# Adjacent transpositions in the genealogical spin basis

I work with $N$ electron spins, in units of $\hbar$, and orthonormal one-electron functions $\alpha$ and $\beta$. In a product such as $\alpha\beta\alpha$ the position of a factor labels the electron. The spin of the first $k$ electrons is $\hat{\mathbf S}_k=\hat{\mathbf s}_1+\dots+\hat{\mathbf s}_k$, with quantum number $S_k$; I set $S_0=0$ and $S_N=S$. Clebsch–Gordan coefficients carry Condon–Shortley phases, and each new electron is the second factor in the coupling.

The operator $\hat P$ of a permutation $P$ moves the spin state at position $i$ to position $P(i)$. In a product $PQ$ the factor $Q$ acts first. A transposition $\hat P_{il}$ is $+1$ on the triplet of its two electrons and $-1$ on their singlet. Since $2\,\hat{\mathbf s}_i\cdot\hat{\mathbf s}_l$ is $1/2$ and $-3/2$ on these states, I have Dirac's identity

$$\hat P_{il}=\tfrac12+2\,\hat{\mathbf s}_i\cdot\hat{\mathbf s}_l . \tag{1}$$

## Problem 1. Build and count the basis

*Construct orthonormal functions of total spin $S$ and projection $M$ by adding one electron at a time, and find their number.*

**Solution.** A new electron raises the spin by $1/2$ (an up step, $u$) or lowers it by $1/2$ (a down step, $d$). With $t$ the new spin and $m$ its projection, the two couplings are

$$u:\quad |t,m\rangle=\sqrt{\frac{t+m}{2t}}\,|t-\tfrac12,m-\tfrac12\rangle\alpha+\sqrt{\frac{t-m}{2t}}\,|t-\tfrac12,m+\tfrac12\rangle\beta, \tag{2}$$

$$d:\quad |t,m\rangle=-\sqrt{\frac{t-m+1}{2t+2}}\,|t+\tfrac12,m-\tfrac12\rangle\alpha+\sqrt{\frac{t+m+1}{2t+2}}\,|t+\tfrac12,m+\tfrac12\rangle\beta. \tag{3}$$

I call a word of $N$ steps a path if it starts at spin zero, passes through no negative spin and ends at $S$. Each path $\mu$ defines one genealogical (Kotani) function $\Theta_\mu$, an eigenfunction of every $\hat{\mathbf S}_k^2$. Each coupling is an orthogonal change of basis, so these functions are orthonormal and span the space of the given $S$ and $M$.

Every multiplet of spin at least $S$ has one member with $M=S$, and every multiplet of spin at least $S+1$ has one with $M=S+1$. Subtracting the numbers of spin products with these two projections gives the number of paths,

$$f(N,S)=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}. \tag{4}$$

## Problem 2. Find what a neighbour exchange can change

*Show that $\hat P_{k,k+1}$ connects paths that agree everywhere except possibly at $S_k$, and that its elements depend on steps $k$ and $k+1$ and on $j=S_{k-1}$ alone.*

**Solution.** For $l<k$ the operator $\hat{\mathbf S}_l$ contains neither of the exchanged electrons. For $l>k$ it contains both symmetrically. In either case it commutes with $\hat P_{k,k+1}$, so every $S_l$ with $l\ne k$ is conserved.

Next I remove the later electrons. Two paths that agree from $S_{k+1}$ onward have expansions $\sum_m|S_{k+1},m\rangle\chi_m$ with the same functions $\chi_m$ of electrons $k+2,\dots,N$, and $\sum_m\langle\chi_m|\chi_m\rangle=1$. The transposition commutes with all components of $\hat{\mathbf S}_{k+1}$. Its element between the two $(k+1)$-electron multiplets is therefore diagonal in $m$ and independent of $m$, and the sum over $m$ returns that element unchanged.

The first $k-1$ electrons enter (2) and (3) as a multiplet $|j,m\rangle$, whatever path produced it. I am left with a spin $j$ and two spins $1/2$, and I may choose the projection freely. The four step patterns are $uu$, ending at $j+1$; $dd$, ending at $j-1$; and $ud$ and $du$, both ending at $j$.

## Problem 3. Treat the paths that have no partner

*Find the action of $\hat P_{k,k+1}$ for $uu$, for $dd$, and for $ud$ with $j=0$.*

**Solution.** I recouple by first combining electrons $k$ and $k+1$ into a singlet or a triplet. A singlet added to spin $j$ leaves spin $j$. A function with $S_{k+1}=j\pm1$ thus has no pair-singlet component, and the transposition gives $+1$ for both $uu$ and $dd$.

For $j=0$ the pattern $du$ would pass through a negative spin, so $ud$ stands alone. The spin of the first $k+1$ electrons is then the spin of the pair. It is zero, and the transposition gives $-1$.

## Problem 4. Derive the two-by-two block

*For $j\ge1/2$, find the matrix of $\hat P_{k,k+1}$ between the paths $ud$ and $du$, including the sign of its off-diagonal element.*

**Solution.** I write $n=2j+1$ and choose the final projection equal to $j$. After electron $k$ I need three functions, which (2) and (3) give as

$$|j+\tfrac12,j+\tfrac12\rangle=|j,j\rangle\alpha,$$

$$|j+\tfrac12,j-\tfrac12\rangle=\frac{\sqrt{n-1}\,|j,j-1\rangle\alpha+|j,j\rangle\beta}{\sqrt n},$$

$$|j-\tfrac12,j-\tfrac12\rangle=\frac{-|j,j-1\rangle\alpha+\sqrt{n-1}\,|j,j\rangle\beta}{\sqrt n}.$$

The down step to $t=m=j$ multiplies the first by $\sqrt{n/(n+1)}\,\beta$ and the second by $-\alpha/\sqrt{n+1}$, and adds them. The up step to $t=m=j$ multiplies the third by $\alpha$. In terms of the orthonormal products

$$e_1=|j,j-1\rangle\alpha\alpha,\qquad e_2=|j,j\rangle\alpha\beta,\qquad e_3=|j,j\rangle\beta\alpha,$$

the two path functions are

$$|ud\rangle=\frac{-\sqrt{n-1}\,e_1+n\,e_2-e_3}{\sqrt{n(n+1)}},\qquad |du\rangle=\frac{-e_1+\sqrt{n-1}\,e_3}{\sqrt n}.$$

The transposition keeps $e_1$ and interchanges $e_2$ with $e_3$. Taking scalar products, I find

$$\langle ud|\hat P_{k,k+1}|ud\rangle=\frac{(n-1)-2n}{n(n+1)}=-\frac1n,\qquad \langle du|\hat P_{k,k+1}|du\rangle=\frac1n,$$

$$\langle ud|\hat P_{k,k+1}|du\rangle=\frac{(1+n)\sqrt{n-1}}{n\sqrt{n+1}}=\frac{\sqrt{n^2-1}}{n}.$$

In the order $(ud,du)$ the block is therefore

$$\boxed{\begin{pmatrix}-a&b\\ b&a\end{pmatrix},\qquad a=\frac1{2j+1},\quad b=\sqrt{1-a^2},\quad j=S_{k-1}=S_{k+1}.} \tag{5}$$

The spin in $a$ is the intermediate spin on either side of the two steps. The positive sign of $b$ belongs to the phases in (2) and (3): reversing the sign of one of the two functions reverses $b$ and leaves the diagonal unchanged.

The block has trace zero and squares to the unit matrix. Its eigenvectors, the pair triplet with eigenvalue $+1$ and the pair singlet with eigenvalue $-1$, are

$$\sqrt{\tfrac{1-a}2}\,|ud\rangle+\sqrt{\tfrac{1+a}2}\,|du\rangle,\qquad \sqrt{\tfrac{1+a}2}\,|ud\rangle-\sqrt{\tfrac{1-a}2}\,|du\rangle. \tag{6}$$

## Problem 5. Put the cases into one formula

*Translate paths into Young tableaux and express the results of Problems 3 and 4 through one integer.*

**Solution.** I write the number $k$ in the next free box of the first row if step $k$ is $u$, and of the second row if it is $d$. The difference of the row lengths after $k$ steps is $2S_k\ge0$, so paths correspond one to one to standard tableaux with rows of lengths $N/2+S$ and $N/2-S$. I define the content of a box as its column number minus its row number, and the axial distance $\delta$ as the content of $k+1$ minus that of $k$.

For $uu$ and $dd$ the two numbers are neighbours in a row, and $\delta=1$. For the mixed patterns let the rows have lengths $r_1$ and $r_2$ before step $k$, with $r_1-r_2=2j$. The next free boxes have contents $r_1$ and $r_2-1$. Hence $\delta=-(2j+1)$ for $ud$ and $\delta=2j+1$ for $du$. All cases now read

$$\hat P_{k,k+1}\Theta_\mu=\frac1\delta\,\Theta_\mu+\sqrt{1-\frac1{\delta^2}}\;\Theta_{\mu'}, \tag{7}$$

where $\mu'$ is the tableau with $k$ and $k+1$ interchanged. For $\delta=\pm1$ that tableau is not standard and its coefficient vanishes. Equation (7) is the Young–Yamanouchi orthogonal form.

## Problem 6. Reach every permutation

*Show that the adjacent transpositions determine all representation matrices, and find a sum rule for the transpositions.*

**Solution.** Permutations commute with the total spin, so I can define matrices by $\hat P\Theta_\nu=\sum_\mu\Theta_\mu U_{\mu\nu}(P)$. Applying $\hat Q$ and then $\hat P$ gives

$$U(PQ)=U(P)\,U(Q). \tag{8}$$

I abbreviate $U_k=U((k,k+1))$ and write $U(il)$ for a general transposition. Any arrangement other than the ordered one contains two neighbours in the wrong order, and exchanging them lowers the number of inversions by one. Every permutation is thus a product of adjacent transpositions, and its matrix is the corresponding product of the $N-1$ matrices $U_k$. These are real and orthogonal, so every $U(P)$ is too. In particular, for $i<l$,

$$U(i,l+1)=U_l\,U(il)\,U_l .$$

For three electrons with $S=1/2$, in the order $(uud,udu)$, I have $U_1=\mathrm{diag}(1,-1)$, while $U_2$ is the block (5) with $a=1/2$. Then

$$U(13)=U_2U_1U_2=U_1U_2U_1=\frac12\begin{pmatrix}-1&-\sqrt3\\-\sqrt3&1\end{pmatrix}. \tag{9}$$

For the sum rule I insert (1) into $\hat{\mathbf S}_N^2=3N/4+2\sum_{i<l}\hat{\mathbf s}_i\cdot\hat{\mathbf s}_l$. There are $N(N-1)/2$ pairs, so

$$\sum_{i<l}U(il)=\Big[S(S+1)+\frac{N(N-4)}4\Big]\mathbf 1. \tag{10}$$

All transpositions are conjugate and have the same trace. That trace is $f(N,S)$ times the bracket in (10), divided by the number of pairs.

## Problem 7. Write the matrices for a six-electron triplet

*List the paths for $N=6$, $S=1$ and give $U_1,\dots,U_5$.*

**Solution.** Equation (4) gives $f=15-6=9$. Every path has $S_1=1/2$ and $S_6=1$, and I number them as follows.

| $\mu$ | path | $S_2$ | $S_3$ | $S_4$ | $S_5$ |
|---|---|---|---|---|---|
| 1 | $uuuudd$ | 1 | 3/2 | 2 | 3/2 |
| 2 | $uuudud$ | 1 | 3/2 | 1 | 3/2 |
| 3 | $uuduud$ | 1 | 1/2 | 1 | 3/2 |
| 4 | $uduuud$ | 0 | 1/2 | 1 | 3/2 |
| 5 | $uuuddu$ | 1 | 3/2 | 1 | 1/2 |
| 6 | $uududu$ | 1 | 1/2 | 1 | 1/2 |
| 7 | $uduudu$ | 0 | 1/2 | 1 | 1/2 |
| 8 | $uudduu$ | 1 | 1/2 | 0 | 1/2 |
| 9 | $ududuu$ | 0 | 1/2 | 0 | 1/2 |

For each $k$ I read letters $k$ and $k+1$ of every word and the spin before them. In the next table each pair of paths carries the block (5), with the $ud$ path named first. All elements not listed are zero.

| matrix | diagonal $+1$ | diagonal $-1$ | blocks |
|---|---|---|---|
| $U_1$ | 1, 2, 3, 5, 6, 8 | 4, 7, 9 | none |
| $U_2$ | 1, 2, 5 | none | (3,4), (6,7), (8,9) with $a=1/2$ |
| $U_3$ | 1, 4, 7, 8 | 9 | (2,3), (5,6) with $a=1/3$ |
| $U_4$ | 3, 4, 5 | none | (1,2) with $a=1/4$; (6,8), (7,9) with $a=1/2$ |
| $U_5$ | 1, 8, 9 | none | (2,5), (3,6), (4,7) with $a=1/3$ |

The values $a=1/2,\ 1/3,\ 1/4$ go with $b=\sqrt3/2,\ 2\sqrt2/3,\ \sqrt{15}/4$. With nine paths and fifteen pairs, the sum rule (10) requires each transposition to have trace 3. The blocks are traceless, and the diagonal entries of each row of the table do add up to 3. By (8), these five matrices fix all $6!$ matrices of the representation.

## Problem 8. Connect the matrices to valence bond energies

*Express the Hamiltonian matrix of one orbital product, combined with the different spin functions, through the $U(P)$.*

**Solution.** I take a spin-free Hamiltonian $\hat H$ with one- and two-electron terms, a product $\Phi=\phi_1(1)\cdots\phi_N(N)$ of real orbitals, and the structures

$$\Psi_\mu=\mathcal A(\Phi\Theta_\mu),\qquad \mathcal A=\frac1{\sqrt{N!}}\sum_P\mathrm{sgn}(P)\,\hat P^r\hat P,$$

where $\hat P^r$ permutes the spatial coordinates. The antisymmetriser is Hermitian, commutes with $\hat H$ and obeys $\mathcal A^2=\sqrt{N!}\,\mathcal A$. Each term of a matrix element then factorises into a space part and a spin part:

$$H_{\mu\nu}=\sum_P\mathrm{sgn}(P)\,\langle\Phi|\hat H|\hat P^r\Phi\rangle\,U_{\mu\nu}(P).$$

The overlap matrix follows on replacing $\hat H$ by 1. From here on I take the orbitals to be orthonormal. The overlap matrix is then the unit matrix, and a permutation that moves three or more electrons leaves a vanishing overlap factor in every term of $\hat H$. What remains is

$$H=E_0\mathbf 1-\sum_{i<l}K_{il}\,U(il), \tag{11}$$

with $E_0=\langle\Phi|\hat H|\Phi\rangle$ and exchange integrals $K_{il}$.

## Problem 9. Classify the triplet structures of methylene

*Assign the six valence electrons of a model of $\mathrm{CH_2}$ to six orbitals and find the spatial symmetry of the nine triplet structures.*

**Solution.** I assume a bent $C_{2v}$ frame in the $yz$ plane, with $z$ the twofold axis and a frozen carbon core. Each valence orbital holds one electron. Orbitals 1 and 3 are carbon hybrids pointing at the two hydrogen atoms, whose orbitals are 2 and 4 respectively. Orbital 5 is a nonbonding carbon hybrid along $z$, and orbital 6 is the carbon $p_x$ orbital. With this numbering and $M=1$,

$$\Theta_9=\tfrac12(\alpha\beta-\beta\alpha)(\alpha\beta-\beta\alpha)\,\alpha\alpha$$

is the perfect-pairing function: two singlet bonds and a nonbonding triplet.

Reflection in the molecular plane changes the sign of orbital 6 and keeps the others, so all nine structures are odd under it. Reflection in the $xz$ plane interchanges orbitals 1 and 3, and also 2 and 4. The permutation $(13)(24)$ is even and is its own inverse, so under $\mathcal A$ I can move it from the orbital product to the spin function without a sign. Its matrix is

$$R=U_2U_1U_3U_2 .$$

On $\Theta_1$ every factor is $+1$. On $\Theta_8$ and $\Theta_9$ the product $U_1U_3$ is $+1$, so $R=U_2^2=\mathbf 1$ there. On each of the sets $(\Theta_2,\Theta_3,\Theta_4)$ and $(\Theta_5,\Theta_6,\Theta_7)$ multiplication gives

$$\frac13\begin{pmatrix}-1&-\sqrt2&\sqrt6\\-\sqrt2&-2&-\sqrt3\\ \sqrt6&-\sqrt3&0\end{pmatrix}=2ww^{\mathsf T}-\mathbf 1,\qquad w=\frac1{\sqrt6}\begin{pmatrix}\sqrt2\\-1\\ \sqrt3\end{pmatrix}.$$

Each set therefore contains one even combination, with coefficients $w$, and two odd ones. I call the even combinations $Y$ and $Y'$, in the order of the sets. With $B_1$ even and $A_2$ odd under the $xz$ reflection, the nine structures split into five of symmetry ${}^3B_1$, namely $\Theta_1,\Theta_8,\Theta_9,Y,Y'$, and four of symmetry ${}^3A_2$.

## Problem 10. Find the lowest triplet of an exchange model

*Keep the form (11) with $E_0=0$ and treat its coefficients as model parameters. Put $K_{12}=K_{34}=-J$, an effective coupling that favours singlet bonds, and $K_{il}=K$ for the six pairs among the carbon orbitals 1, 3, 5, 6. Set the other coefficients to zero. Solve for the assumed values $J$ = 4 eV and $K$ = 0.5 eV.*

**Solution.** The model Hamiltonian is

$$H=J(U_1+U_3)-KW,\qquad W=U(13)+U(15)+U(16)+U(35)+U(36)+U_5 .$$

Both $(13)(24)$ and $(56)$ map the set of bonds and the set of carbon orbitals onto themselves. Hence $R$ and $U_5$ commute with $H$, and they commute with each other because they move different electrons. On $(Y,Y')$ the matrix $U_5$ is the block with $a=1/3$, whose triplet combination by (6) is $(Y+\sqrt2\,Y')/\sqrt3$. The subspace with $R=U_5=+1$ thus has the basis

$$X_1=\Theta_9,\qquad X_2=\Theta_8,\qquad X_4=\Theta_1,$$

$$X_3=\frac{\sqrt2\,\Theta_2-\Theta_3+\sqrt3\,\Theta_4+2\Theta_5-\sqrt2\,\Theta_6+\sqrt6\,\Theta_7}{3\sqrt2}.$$

I first show that the lowest triplet lies here. Equation (10), applied to the four carbon spins with total spin $S_C$, gives $W$ the eigenvalues $S_C(S_C+1)\le6$. The commuting matrices $U_1$ and $U_3$ are both $-1$ on $\Theta_9$ and on no function orthogonal to it. For positive $J$ and $K$, every state orthogonal to the subspace therefore has an energy of at least $-6K$. The perfect-pairing energy, found below, is $-2J-7K/2$. It lies under this bound if $J>\frac54K$, which the assumed values satisfy.

A bar will denote the $4\times4$ matrix of elements between the $X$ functions. Conjugation by $R$ and $U_5$ turns $U(35)$ into $U(15)$, $U(36)$ and $U(16)$, so these four have the same barred matrix, and

$$\bar W=\mathbf 1+\bar U(13)+4\,\bar U(35).$$

The matrix $U(13)$ is the block (9) on the pairs (3,4), (6,7), (8,9) and $+1$ elsewhere. For $U(35)=U_3U_4U_3$ I apply $U_3$ to each $X$ and take elements of $U_4$. Here $U_3$ reverses $X_1$, keeps $X_2$ and $X_4$, and reverses the terms $\Theta_2,\Theta_3,\Theta_5,\Theta_6$ of $X_3$. The results are

$$\bar U(13)=\begin{pmatrix}\frac12&-\frac{\sqrt3}2&0&0\\-\frac{\sqrt3}2&-\frac12&0&0\\0&0&1&0\\0&0&0&1\end{pmatrix},\qquad \bar U(35)=\begin{pmatrix}\frac12&0&-\frac12&0\\0&\frac12&\frac{\sqrt3}6&0\\-\frac12&\frac{\sqrt3}6&\frac14&-\frac{\sqrt{15}}{12}\\0&0&-\frac{\sqrt{15}}{12}&-\frac14\end{pmatrix}.$$

Since $U_1$ reverses the other two terms of $X_3$, I have $(U_1+U_3)X_3=0$, and

$$\bar H=J\begin{pmatrix}-2&0&0&0\\0&2&0&0\\0&0&0&0\\0&0&0&2\end{pmatrix}-K\begin{pmatrix}\frac72&-\frac{\sqrt3}2&-2&0\\-\frac{\sqrt3}2&\frac52&\frac2{\sqrt3}&0\\-2&\frac2{\sqrt3}&3&-\frac{\sqrt{15}}3\\0&0&-\frac{\sqrt{15}}3&1\end{pmatrix}. \tag{12}$$

The second matrix has eigenvalues 0, 2, 2, 6, all of the required form $S_C(S_C+1)$.

I write the lowest state as $\sum_ic_iX_i$, normalised and with $c_1>0$. At $K=0$ the functions $X_2$ and $X_3$ lie $4J$ and $2J$ above $X_1$. Perturbation theory in $K/J$ then gives, to first order in the coefficients and second order in the energy,

$$c_2\simeq-\frac{\sqrt3K}{8J},\qquad c_3\simeq-\frac KJ,\qquad E\simeq-2J-\frac72K-\frac{35K^2}{16J}. \tag{13}$$

For the assumed parameters the perfect-pairing energy is -9.750 eV and (13) gives -9.887 eV. Diagonalising (12) gives -9.885 eV, so the other spin couplings lower the energy by 0.135 eV. The state has symmetry ${}^3B_1$ and this composition:

| function | coefficient $c_i$ | weight $c_i^2$ |
|---|---|---|
| $X_1$ | 0.9922 | 0.98450 |
| $X_2$ | -0.0300 | 0.00090 |
| $X_3$ | -0.1207 | 0.01458 |
| $X_4$ | 0.0045 | 0.00002 |

The projector onto a singlet in the first bond is $(\mathbf 1-U_1)/2$. Each bond of the model is therefore a singlet with probability $c_1^2+c_3^2/2$, which is 0.9918.

## Problem 11. Locate the unpaired spin

*For the $M=1$ component of this state, obtain the spin population $\rho_i$ of each orbital from the transposition matrices.*

**Solution.** I define $\rho_i$ as the $\alpha$ occupation minus the $\beta$ occupation of orbital $i$. For orthonormal, singly occupied orbitals it equals $2\langle\hat s_{iz}\rangle$ in the spin function. The projection theorem for a state of definite $S$ gives $\langle\hat s_{iz}\rangle=M\langle\hat{\mathbf s}_i\cdot\hat{\mathbf S}_N\rangle/[S(S+1)]$. For six electrons (1) gives $\hat{\mathbf s}_i\cdot\hat{\mathbf S}_N=\frac34-\frac54+\frac12\sum_{l\ne i}\hat P_{il}$. With $S=M=1$ I obtain

$$\rho_i=\frac12\Big[\sum_{l\ne i}\langle U(il)\rangle-1\Big]. \tag{14}$$

By (10) the six populations add up to 2. The symmetries $R$ and $U_5$ give $\rho_1=\rho_3$, $\rho_2=\rho_4$ and $\rho_5=\rho_6$.

For the hydrogen orbital 4 the same symmetries give $\bar U(14)=\bar U_2$, $\bar U(24)=\bar U(13)$ and $\bar U(46)=\bar U_4$. From the table of Problem 7 I find $\bar U_2+\bar U(13)=\mathrm{diag}(1,-1,1,2)$ and $\bar U_3=\mathrm{diag}(-1,1,0,1)$, while $\bar U_4$ is $\bar U(35)$ with its off-diagonal signs reversed. Equation (14) becomes

$$\rho_4=c_1c_3-\frac{c_2c_3}{\sqrt3}+\frac{\sqrt{15}}6\,c_3c_4+\frac{c_3^2}4+\frac{3c_4^2}4. \tag{15}$$

For orbital 5 the five transpositions sum to $2\bar U(35)+2\bar U_4+\mathbf 1$. The off-diagonal elements cancel, so

$$\rho_5=c_1^2+c_2^2+\frac{c_3^2-c_4^2}2,\qquad \rho_1=1-\rho_4-\rho_5 .$$

| orbitals | perfect pairing | lowest triplet of the model |
|---|---|---|
| carbon bond hybrids 1, 3 | 0 | 0.126 |
| hydrogen orbitals 2, 4 | 0 | -0.119 |
| nonbonding orbitals 5, 6 | 1 | 0.993 |

Perfect pairing puts all the spin in the two nonbonding orbitals. Exchange among the carbon orbitals mixes in $X_3$, and inserting (13) into (15) gives $\rho_4\simeq-K/J$ to first order. In this model of triplet methylene each hydrogen orbital thus carries spin opposite to the total, with a population of -0.119, and the four carbon orbitals together carry 2.237.

The opposite spin on each hydrogen orbital grows with $K$, though more slowly than the first-order estimate $-K/J$, while the carbon bond hybrids gain positive spin and the nonbonding orbitals lose only a little. I plot the three populations of the lowest triplet at fixed $J$ = 4 eV, from perfect pairing at $K=0$ through a range in which $J>\frac54K$ still holds. The vertical line marks the assumed $K$ = 0.5 eV, where the first-order estimate is still close to the full result (15).

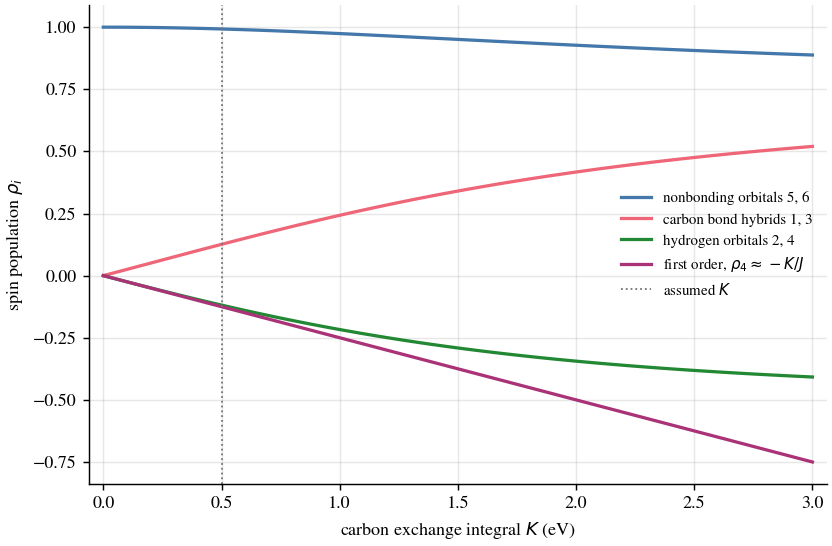

